\section*{The stoichiometric ceiling on free fluorine in fluorocarbon and oxygen mixtures}

\subsection*{Premises and conventions}

\textbf{Student.} Oxygen contains no fluorine. If I hold the total flow fixed and replace part of the $\mathrm{CF_4}$ by $\mathrm{O_2}$, fewer fluorine atoms enter the reactor. How can that raise the amount of fluorine available for etching silicon?

\textbf{Lecturer.} Fluorine that enters bound to carbon and leaves bound to carbon removes no silicon. Oxygen gives the carbon a way out that carries no fluorine. The mixture therefore has to supply two things, the fluorine itself and the oxygen that removes the carbon, and each supply sets an upper limit. We shall find both limits by counting atoms, and then find the mixture for which the smaller of them is largest.

\textbf{Student.} Counting atoms in a plasma? Do we not need the electron energies and a rate coefficient for every reaction?

\textbf{Lecturer.} Each reaction conserves atoms whatever its rate, so a bound that follows from conservation holds for any set of rates. I need three premises.

\begin{description}
\item[P1, feed.] The inlet gas consists of one fluorocarbon $\mathrm{C}_a\mathrm{F}_b$, with positive integers $a$ and $b$, and of $\mathrm{O_2}$. The mole fraction of $\mathrm{O_2}$ is $y$, with $0\le y\le 1$. The total inlet flow is $\dot N$ molecules per unit time.
\item[P2, steady state.] The composition and amount of gas in the reactor are constant in time. Walls and wafer supply no carbon, oxygen or fluorine, and they retain no carbon. The wafer may supply silicon.
\item[P3, carbon outlets.] Every carbon atom leaves either in a molecule of $\mathrm{C}_a\mathrm{F}_b$ or in a molecule of CO.
\end{description}

Every amount below is a flow divided by $\dot N$, that is, an amount per inlet molecule, with both feed gases counted in $\dot N$. Let $u$ be the number of $\mathrm{C}_a\mathrm{F}_b$ molecules that leave and $n$ the number of CO molecules. Let $w$ be the number of oxygen atoms that end up outside carbon-bearing species, and $\phi$ the number of fluorine atoms that end up outside carbon-bearing species. I call $\phi$ the free fluorine. All four amounts are non-negative.

\textbf{Student.} By that definition an atom in $\mathrm{F_2}$, or even in $\mathrm{SiF_4}$, is free. That is not what I mean by a free atom.

\textbf{Lecturer.} The quantity $\phi$ is the net supply released from the carbon, before we ask how it is spent. It is the sum of the fluorine that leaves as atoms, the fluorine that pairs into $\mathrm{F_2}$, the fluorine that the silicon takes, and any other share not attached to a carbon-bearing species. Each share is non-negative, so an upper bound on $\phi$ is also an upper bound on each share, including your free atoms.

\subsection*{The three balances}

\textbf{Lecturer.} One inlet molecule brings, on average, $a(1-y)$ carbon atoms, $b(1-y)$ fluorine atoms and $2y$ oxygen atoms. By P2 nothing accumulates in the gas and the solids add none of these elements, so the same numbers must be found in the outputs. With P3 the balances for carbon, fluorine and oxygen are
\begin{equation}\label{eq:C}
a(1-y)=au+n,
\end{equation}
\begin{equation}\label{eq:F}
b(1-y)=bu+\phi,
\end{equation}
\begin{equation}\label{eq:O}
2y=n+w.
\end{equation}
These are three equations for four amounts, so one parameter remains. Choose it to be the net number of fluorocarbon molecules consumed, $\xi=1-y-u$. Equation~\eqref{eq:C} gives $n$, equation~\eqref{eq:F} gives $\phi$, and inserting $n$ into equation~\eqref{eq:O} gives $w$:
\begin{equation}\label{eq:sol}
u=1-y-\xi,\qquad n=a\xi,\qquad \phi=b\xi,\qquad w=2y-a\xi .
\end{equation}
Now impose non-negativity. From $n\ge0$ we have $\xi\ge0$. From $u\ge0$ we have $\xi\le 1-y$: no more fluorocarbon can be consumed than is fed. From $w\ge0$ we have $\xi\le 2y/a$: each consumed molecule needs $a$ oxygen atoms. Both upper limits hold at once, and multiplying the smaller by $b$ gives
\begin{equation}\label{eq:ceil}
\phi\le\Phi_1(y)=\min\left[\,b(1-y),\ \frac{2yb}{a}\,\right].
\end{equation}
The subscript records one oxygen atom per oxidised carbon atom.

\textbf{Student.} At $y=0$ that says $\phi=0$. But an electron can split $\mathrm{CF_4}$ into $\mathrm{CF_3}$ and F with no oxygen present. Have you not thrown that reaction away?

\textbf{Lecturer.} It may run at any rate inside the reactor, because P3 restricts what leaves and says nothing about intermediates. With no oxygen, P3 requires every $\mathrm{CF_3}$ to regain a fluorine atom before it leaves, and the net release is then zero. A molecule that is broken and formed again counts in $u$ just like one that passed through untouched. If $\mathrm{CF_3}$ itself leaves, P3 is violated, and we shall work out that case separately.

\textbf{Student.} An upper bound can be far too generous. Could the same balances give a lower one?

\textbf{Lecturer.} No. Take any $\xi$ between zero and $\min[1-y,\,2y/a]$. The four amounts in equation~\eqref{eq:sol} are then non-negative and satisfy all three balances. The top of that interval gives $\phi=\Phi_1(y)$, so $\Phi_1$ is the least upper bound that the balances allow.

\subsection*{The best mixture}

\textbf{Lecturer.} The first entry of the minimum in equation~\eqref{eq:ceil} falls linearly from $b$ to zero as $y$ goes from 0 to 1. The second rises linearly from zero. They cross once, where $a(1-y)=2y$. Below the crossing the rising line is the smaller, and the ceiling is limited by oxygen. Above it the falling line is the smaller, and the ceiling is limited by fluorocarbon. The maximum is therefore at the crossing:
\begin{equation}\label{eq:peak}
y_1^*=\frac{a}{2+a},\qquad \Phi_1^*=b\,(1-y_1^*)=\frac{2b}{2+a}.
\end{equation}

\textbf{Student.} You found a maximum without setting a derivative to zero.

\textbf{Lecturer.} The ceiling has a corner there: its slope jumps from $2b/a$ to $-b$ without passing through zero. Here is a second proof that needs no slopes. From equation~\eqref{eq:sol}, $\xi=1-y-u$ and $a\xi/2=y-w/2$. Adding these eliminates $y$ and leaves $(1+a/2)\,\xi=1-u-w/2$. With $\phi=b\xi$,
\begin{equation}\label{eq:slack}
\phi=\frac{2b}{2+a}\left(1-u-\frac{w}{2}\right).
\end{equation}
Every fluorocarbon molecule that survives and every oxygen atom that fails to carry off carbon lowers the yield. The maximum requires $u=w=0$, which is the overall reaction
\begin{equation}\label{eq:overall}
\mathrm{C}_a\mathrm{F}_b+\frac{a}{2}\,\mathrm{O_2}\longrightarrow a\,\mathrm{CO}+b\,\mathrm{F}.
\end{equation}
It releases $b$ fluorine atoms from $1+a/2$ inlet molecules, of which $a/2$ are oxygen. These two ratios reproduce equation~\eqref{eq:peak}. For $\mathrm{CF_4}$, with $a=1$ and $b=4$, the peak is $8/3$ at $y=1/3$.

\textbf{Student.} That is greater than one. How can a fraction of the gas exceed one?

\textbf{Lecturer.} It is a ratio of an output flow of atoms to an input flow of molecules, and reaction~\eqref{eq:overall} increases the number of particles. If that reaction is complete and all the fluorine leaves as atoms, their mole fraction at the outlet is $b/(a+b)$, which is $4/5$ for $\mathrm{CF_4}$.

\textbf{Student.} Then why does the ceiling fall beyond the peak? Is the extra oxygen destroying fluorine?

\textbf{Lecturer.} The fall comes from dilution at fixed total flow. For $y<1$, divide equation~\eqref{eq:ceil} by $1-y$ to obtain the yield per fluorocarbon molecule:
\begin{equation}\label{eq:perfeed}
\frac{\phi}{1-y}\le\min\left[\,b,\ \frac{2yb}{a(1-y)}\,\right].
\end{equation}
This bound rises until $y=y_1^*$ and then stays at $b$. If you hold the fluorocarbon flow fixed and add oxygen, the ceiling on the fluorine flow reaches a plateau. If you hold the total flow fixed, further oxygen displaces fluorocarbon and the ceiling falls.

\textbf{Student.} At least I may conclude that a reactor obeying your premises gives its largest yield at $y_1^*$.

\textbf{Lecturer.} That does not follow. Write $\phi=\eta(y)\,\Phi_1(y)$. The balances permit any function $\eta$ with values between 0 and 1. For $\mathrm{CF_4}$, choose $\eta=(1-y)^3$ as a counterexample. Below $y=1/3$ the yield is $8y(1-y)^3$, whose derivative $8(1-y)^2(1-4y)$ changes from positive to negative at $y=1/4$. Above $y=1/3$ the yield is $4(1-y)^4$, which decreases. This yield peaks at $y=1/4$ although it satisfies every balance. Equation~\eqref{eq:peak} locates the peak of the ceiling.

\subsection*{Carbon dioxide}

\textbf{Student.} You let each carbon atom leave with a single oxygen atom. What if it takes two?

\textbf{Lecturer.} Widen P3 so that carbon leaves as $\mathrm{C}_a\mathrm{F}_b$, CO or $\mathrm{CO_2}$. Let $n$ now count both oxides, and let a prescribed fraction $s$ of them be $\mathrm{CO_2}$. The mean number of oxygen atoms per oxidised carbon atom is
\begin{equation}\label{eq:m}
m=(1-s)+2s=1+s,\qquad 1\le m\le2 .
\end{equation}
Each oxide contains one carbon atom and no fluorine, so equations~\eqref{eq:C} and~\eqref{eq:F} are unchanged. The oxygen balance becomes $2y=mn+w$. Hence $w=2y-ma\xi$, and $w\ge0$ gives $\xi\le 2y/(ma)$. The ceiling is
\begin{equation}\label{eq:ceilm}
\phi\le\Phi_m(y)=\min\left[\,b(1-y),\ \frac{2yb}{ma}\,\right].
\end{equation}
This is equation~\eqref{eq:ceil} with $a$ replaced by $ma$, so the same crossing argument gives
\begin{equation}\label{eq:peakm}
y_m^*=\frac{ma}{2+ma},\qquad \Phi_m^*=\frac{2b}{2+ma}.
\end{equation}
When all the oxidised carbon leaves as $\mathrm{CO_2}$, we have $m=2$ and
\begin{equation}\label{eq:peak2}
y_2^*=\frac{a}{1+a},\qquad \Phi_2^*=\frac{b}{1+a}.
\end{equation}
For $\mathrm{CF_4}$ this peak is 2 at $y=1/2$.

\textbf{Student.} Might some blend of the two oxides do better than either?

\textbf{Lecturer.} Differentiate equation~\eqref{eq:peakm} with respect to $m$:
\begin{equation}\label{eq:dm}
\frac{d\Phi_m^*}{dm}=-\frac{2ab}{(2+ma)^2}<0,\qquad
\frac{dy_m^*}{dm}=\frac{2a}{(2+ma)^2}>0 .
\end{equation}
Any share of $\mathrm{CO_2}$ lowers the peak and moves it to a mixture richer in oxygen. The second oxygen atom on a carbon atom takes up inlet flow and releases no further fluorine.

We can also invert equation~\eqref{eq:ceilm}. To reach a target yield $\phi_t$, both entries of the minimum must be at least $\phi_t$. Solving each inequality for $y$ gives the necessary condition
\begin{equation}\label{eq:window}
\frac{ma\,\phi_t}{2b}\le y\le 1-\frac{\phi_t}{b}.
\end{equation}
This window shrinks to a point at $\phi_t=\Phi_m^*$ and is empty for a larger target.

\subsection*{Other ways for carbon to leave}

\textbf{Student.} I still distrust P3. I can write down $\mathrm{COF_2}$, $\mathrm{C_2F_6}$ and the radicals $\mathrm{CF_3}$, $\mathrm{CF_2}$ and CF. Does the result collapse when one of them reaches the outlet?

\textbf{Lecturer.} We can decide that species by species. Keep P1 and P2 and drop P3. Label the carbon-bearing outlet species by $k$, including the surviving feed. Species $k$ has $c_k$ carbon, $o_k$ oxygen and $f_k$ fluorine atoms, and its amount is $n_k\ge0$. The balances become
\begin{equation}\label{eq:gen}
\begin{aligned}
a(1-y)&=\sum_k c_kn_k,\\
b(1-y)&=\sum_k f_kn_k+\phi,\\
2y&=\sum_k o_kn_k+w .
\end{aligned}
\end{equation}
The fluorine balance alone gives
\begin{equation}\label{eq:gapF}
b(1-y)-\phi=\sum_k f_kn_k\ge0,
\end{equation}
so the falling line is a bound for any set of products. For the rising line, multiply the carbon balance by $b/a$ and equate it to the fluorine balance. This gives $\phi=\sum_k(bc_k/a-f_k)\,n_k$. Subtract that from $b/a$ times the oxygen balance:
\begin{equation}\label{eq:gapO}
\frac{2yb}{a}-\phi=\frac{b}{a}\,w+\sum_k d_kn_k,\qquad
d_k=f_k-\frac{b}{a}\,(c_k-o_k).
\end{equation}
If every carbon-bearing outlet species has $d_k\ge0$, the right side is non-negative and the whole ceiling~\eqref{eq:ceil} holds. The feed molecule and CO have $d_k=0$, $\mathrm{CO_2}$ has $d_k=b/a$, and $\mathrm{COF_2}$ has $d_k=2$. Any combination of these four therefore obeys equation~\eqref{eq:ceil}, for any fluorocarbon feed.

\textbf{Student.} And if some $d_k$ is negative?

\textbf{Lecturer.} Then the balances allow the rising line to be exceeded, but the peak value may still be a bound. Multiply equation~\eqref{eq:gapF} by 2 and equation~\eqref{eq:gapO} by $a$, and add. The terms in $y$ cancel, and the left side becomes $2b-(2+a)\phi$. Dividing by $2+a$,
\begin{equation}\label{eq:gapP}
\Phi_1^*-\phi=\frac{1}{2+a}\left(bw+\sum_k g_kn_k\right),\qquad g_k=2f_k+ad_k .
\end{equation}
Thus $\phi\le\Phi_1^*$ at every $y$ provided that all $g_k\ge0$. For a $\mathrm{CF_4}$ feed, $d_k=f_k-4(c_k-o_k)$ and $g_k=2f_k+d_k$, with these values:

\begin{center}
\begin{tabular}{lrrrrr}
\hline
Species & $c_k$ & $o_k$ & $f_k$ & $d_k$ & $g_k$\\
\hline
$\mathrm{CF_4}$ & 1 & 0 & 4 & $0$ & $8$\\
CO & 1 & 1 & 0 & $0$ & $0$\\
$\mathrm{CO_2}$ & 1 & 2 & 0 & $4$ & $4$\\
$\mathrm{COF_2}$ & 1 & 1 & 2 & $2$ & $6$\\
$\mathrm{C_2F_6}$ & 2 & 0 & 6 & $-2$ & $10$\\
$\mathrm{CF_3}$ & 1 & 0 & 3 & $-1$ & $5$\\
$\mathrm{CF_2}$ & 1 & 0 & 2 & $-2$ & $2$\\
CF & 1 & 0 & 1 & $-3$ & $-1$\\
\hline
\end{tabular}
\end{center}

Your earlier objection is in this table. If all the feed leaves as $\mathrm{CF_3}$ or as $\mathrm{C_2F_6}$ at $y=0$, then $\phi=1$, above the rising line but below $8/3$. Among the listed species, CF alone has negative $g_k$. Complete conversion to CF at $y=0$ would give $\phi=3$, which exceeds $8/3$. The ceiling thus needs a premise about the carbon outlets, and $d_k\ge0$ for all of them is a sufficient one.

\textbf{Student.} What about P2? An oxide surface under attack would release oxygen that I never fed in.

\textbf{Lecturer.} Return to P3, and let the solids release a prescribed amount $q$ of oxygen atoms per inlet molecule, with $0\le q\le a$. Equation~\eqref{eq:O} becomes $2y+q=n+w$, so the rising line becomes $(2y+q)b/a$. It meets the falling line where $a(1-y)=2y+q$, that is, at
\begin{equation}\label{eq:q}
y=\frac{a-q}{2+a},\qquad \phi=\frac{(2+q)\,b}{2+a}.
\end{equation}
The peak rises and moves to a mixture poorer in oxygen. From here on I restore P2, so $q=0$.

\subsection*{From fluorine to silicon}

\textbf{Student.} How does any of this limit an etch rate?

\textbf{Lecturer.} It takes one more premise.

\begin{description}
\item[P4, silicon removal.] Silicon is removed as $\mathrm{SiF_4}$ and in no other form. The etched solid has $\rho$ silicon atoms per unit volume and recedes uniformly at speed $v$ over an exposed area $A$.
\end{description}

Let $n_{\mathrm{Si}}$ be the number of silicon atoms removed per inlet molecule. Each takes four fluorine atoms, and these are a share of $\phi$, so $4n_{\mathrm{Si}}\le\phi$. The silicon balance is $\rho Av=\dot Nn_{\mathrm{Si}}$. Combining the two with equation~\eqref{eq:ceilm},
\begin{equation}\label{eq:rate}
v\le\frac{v_0}{4}\,\Phi_m(y),\qquad v_0=\frac{\dot N}{\rho A}.
\end{equation}
Here $v_0$ is the speed at which the surface would recede if each inlet molecule removed one silicon atom. Equation~\eqref{eq:rate} holds under P1, P2 and P4, with carbon leaving as feed, CO and $\mathrm{CO_2}$ and with $m$ given by equation~\eqref{eq:m}. For $\mathrm{CF_4}$ its peaks at $m=1$ and $m=2$ correspond to
\begin{equation}\label{eq:si}
\begin{aligned}
2\,\mathrm{CF_4}+\mathrm{O_2}+2\,\mathrm{Si}&\longrightarrow 2\,\mathrm{SiF_4}+2\,\mathrm{CO},\\
\mathrm{CF_4}+\mathrm{O_2}+\mathrm{Si}&\longrightarrow \mathrm{SiF_4}+\mathrm{CO_2},
\end{aligned}
\end{equation}
which remove $2/3$ and $1/2$ of a silicon atom per inlet molecule, respectively.

\subsection*{Numerical illustration}

\textbf{Student.} Then test my recipe. I feed $\mathrm{CF_4}$ and $\mathrm{O_2}$ with $y=0.2$. The total volume flow is $Q=2$~cm$^3$/s, expressed as an ideal gas at $T_0=273.15$~K and $p_0=101325$~Pa. One whole face of a silicon wafer of diameter $D=300$~mm is exposed, and I want an etch rate of $v_t=8$~nm/s.

\textbf{Lecturer.} Take a model wafer with an assumed density $\rho$ of 50 atoms per nm$^3$; the rates that follow are those of this model. The ideal gas law gives $\dot N=p_0Q/(k_BT_0)$, where $k_B$ is the Boltzmann constant, and $A=\pi D^2/4$. Then $v_0=15.2$~nm/s, and your target needs a yield of at least
\begin{equation}\label{eq:target}
\phi_t=\frac{4v_t}{v_0}=2.10
\end{equation}
fluorine atoms per inlet molecule.

Your mixture brings in $4(1-y)=3.20$ fluorine atoms per inlet molecule, but with CO as the product its oxygen can release at most $8y=1.60$. The ceiling is limited by oxygen, and the consumed fraction of the $\mathrm{CF_4}$, $\xi/(1-y)$, cannot exceed 0.50. Equation~\eqref{eq:rate} gives $v\le 6.08$~nm/s. With $\mathrm{CO_2}$ as the product, the ceiling is $4y=0.800$ and $v\le 3.04$~nm/s. Both rates are below your target.

Each ceiling peaks at a corner, where its own rising line, set by the oxygen, meets the common falling line, set by the fluorocarbon. The figure shows $\Phi_1$ and $\Phi_2$ against $y$ for $\mathrm{CF_4}$, with the yield $\phi_t=2.10$ that your target needs at your flow drawn as a horizontal line. Your mixture, $y=0.2$, lies to the left of both corners, where neither ceiling reaches that line.

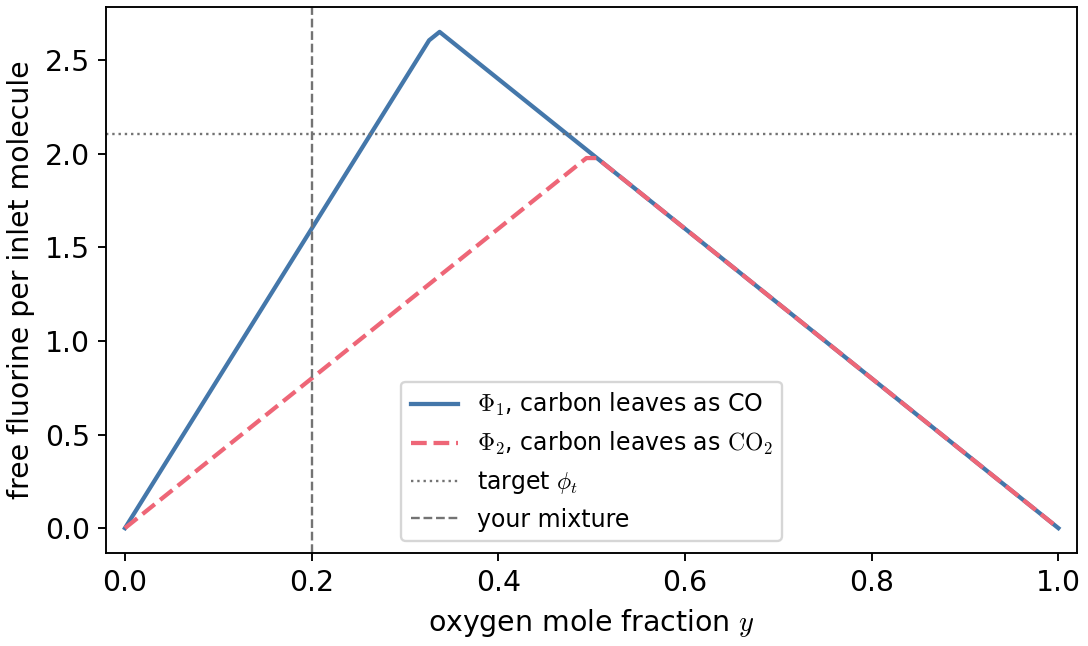

\textbf{Student.} Then I shall raise the power.

\textbf{Lecturer.} At fixed flow and mixture, power can enter equation~\eqref{eq:rate} only through $m$, and $\Phi_m\le\Phi_1$ by equation~\eqref{eq:ceilm}. While the premises hold, it therefore cannot lift the bound above its value for CO ($m=1$). You can change the flow or the mixture. The bound is proportional to $Q$, so at your present $y$, with CO as the product, you need a flow of at least 2.63~cm$^3$/s.

\textbf{Student.} And if I keep the flow and change the mixture?

\textbf{Lecturer.} With $\mathrm{CO_2}$ as the product, the highest ceiling is $\Phi_2^*=2$ at $y=1/2$. It corresponds to 7.60~nm/s, so no mixture reaches your target. With CO as the product, the highest ceiling is $\Phi_1^*=8/3$ at $y=1/3$, corresponding to 10.1~nm/s, which is above your target. Equation~\eqref{eq:window} with $m=1$ then gives the necessary condition on the oxygen mole fraction for etching the model wafer at 8~nm/s:
\begin{equation}\label{eq:final}
0.263\le y\le 0.474.
\end{equation}